## Inferring surface diffusion from etch rates below the monolayer ceiling

A cold, circular capacitor hole of diameter $d=$ 30 nm is etched into a model dielectric. Reactant reaches the bottom along the wall alone. Desorption and wall reaction are neglected, the surface diffusion coefficient $D_s$ is constant, and the wall density is steady at each depth $L$.

### The ceiling

Let $N(z)$ be the number of reactant molecules per wall area at distance $z$ from the mouth. Steady diffusion without loss gives $N''=0$, so $N$ falls linearly from $N_0$ to $N_L$. Removing one formula unit takes $q$ molecules, and $n$ is the number density of formula units. Equating supply through the perimeter to consumption at the bottom,

$$\pi d\,D_s\frac{N_0-N_L}{L}=q\,n\,R\,\frac{\pi d^2}{4}.$$

Since $N_0\le N_m$ (one monolayer) and $N_L\ge 0$, the etch rate obeys

$$R=\frac{4D_s(N_0-N_L)}{q\,n\,d\,L}\le R_{\max}=\frac{4D_sN_m}{q\,n\,d\,L}.$$

### Problem

These rates at three depths are made for the exercise and rounded as data are. Each has an independent standard uncertainty $u=$ 0.03 nm/s; $d$ and $L$ are taken as exact.

| Depth (nm) | Rate (nm/s) |
|---|---|
| $L_1=$ 500 | $R_1=$ 3.23 |
| $L_m=$ 1000 | $R_m=$ 2.28 |
| $L_2=$ 1500 | $R_2=$ 1.75 |

Assume $q=$ 4, $n=$ 22 nm⁻³, $N_m=$ 10 nm⁻², a saturated mouth ($N_0=N_m$), and a uniform bottom density $N_L$ consumed at first order, $qnR=kN_L$. Infer $D_s$ and $k$ from the outer readings, test the model with the middle one, and find how close the deepest rate is to its ceiling.

### Solution

Inserting $N_L=qnR/k$ into the balance gives a straight line in $L$:

$$\frac1R=a+bL,\qquad a=\frac{qn}{kN_m},\qquad b=\frac{qnd}{4D_sN_m}.$$

With $y_i=1/R_i$ and $\Delta=L_2-L_1$,

$$b=\frac{y_2-y_1}{\Delta},\qquad a=\frac{L_2y_1-L_1y_2}{\Delta}.$$

To first order, $u_i=u/R_i^2$ is the uncertainty of $y_i$. Hence

$$u_b=\frac{\sqrt{u_1^2+u_2^2}}{\Delta},\qquad u_a=\frac{\sqrt{L_2^2u_1^2+L_1^2u_2^2}}{\Delta},$$

$$\operatorname{cov}(a,b)=-\frac{L_2u_1^2+L_1u_2^2}{\Delta^2}.$$

Because $D_s\propto1/b$ and $k\propto1/a$, their relative uncertainties are $u_b/b$ and $u_a/a$:

- $D_s=$ 0.252 ± 0.010 µm²/s
- $k=$ 49.2 ± 1.8 s⁻¹

Their errors have correlation coefficient -0.91: a reading error that raises one tends to lower the other.

**Middle reading.** As $L_m$ is the midpoint, the line predicts $1/R_m=(y_1+y_2)/2$, or $R_m=$ 2.27 nm/s. The difference between measured and predicted $1/R_m$ is −0.0019 s/nm, smaller in magnitude than its standard uncertainty $\sqrt{u_m^2+(u_1^2+u_2^2)/4}=$ 0.0077 s/nm. The reading is consistent with the model.

**Ceiling.** At $L_2$, $R_{\max}=1/(bL_2)=$ 2.55 ± 0.10 nm/s. The fraction reached follows directly from the readings:

$$f=\frac{R_2}{R_{\max}}=\frac{L_2}{\Delta}\left(1-\frac{R_2}{R_1}\right),$$

$$u_f=\frac{L_2}{\Delta}\frac{R_2}{R_1}\sqrt{\left(\frac{u}{R_1}\right)^2+\left(\frac{u}{R_2}\right)^2}.$$

Thus $f=$ 0.687 ± 0.016, and the bottom retains $N_L/N_m=1-f=$ 0.313. An error in the assumed $qn/N_m$ rescales $D_s$ and $k$ by the same factor but leaves $R_{\max}$ and $f$ unchanged.

The plot below shows the model rate and its ceiling against depth, with $d=$ 30 nm, the assumed $q$, $n$ and $N_m$, and the inferred $D_s$ and $k$ held fixed. The model curve passes through the outer readings by construction, and the middle reading lies close to it. The ceiling approaches the rate as the hole deepens: the fraction reached rises from 0.42 at $L_1$ to 0.69 at $L_2$.

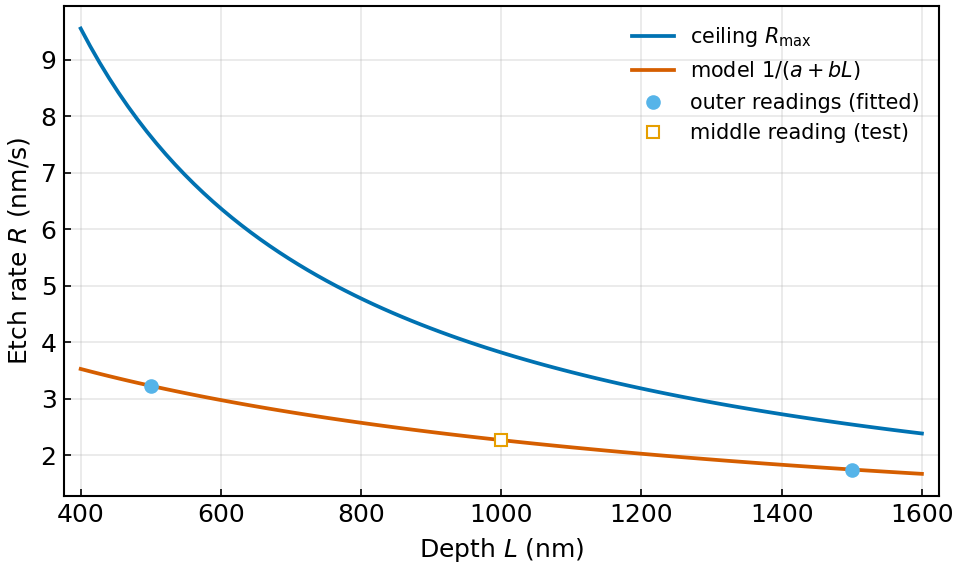

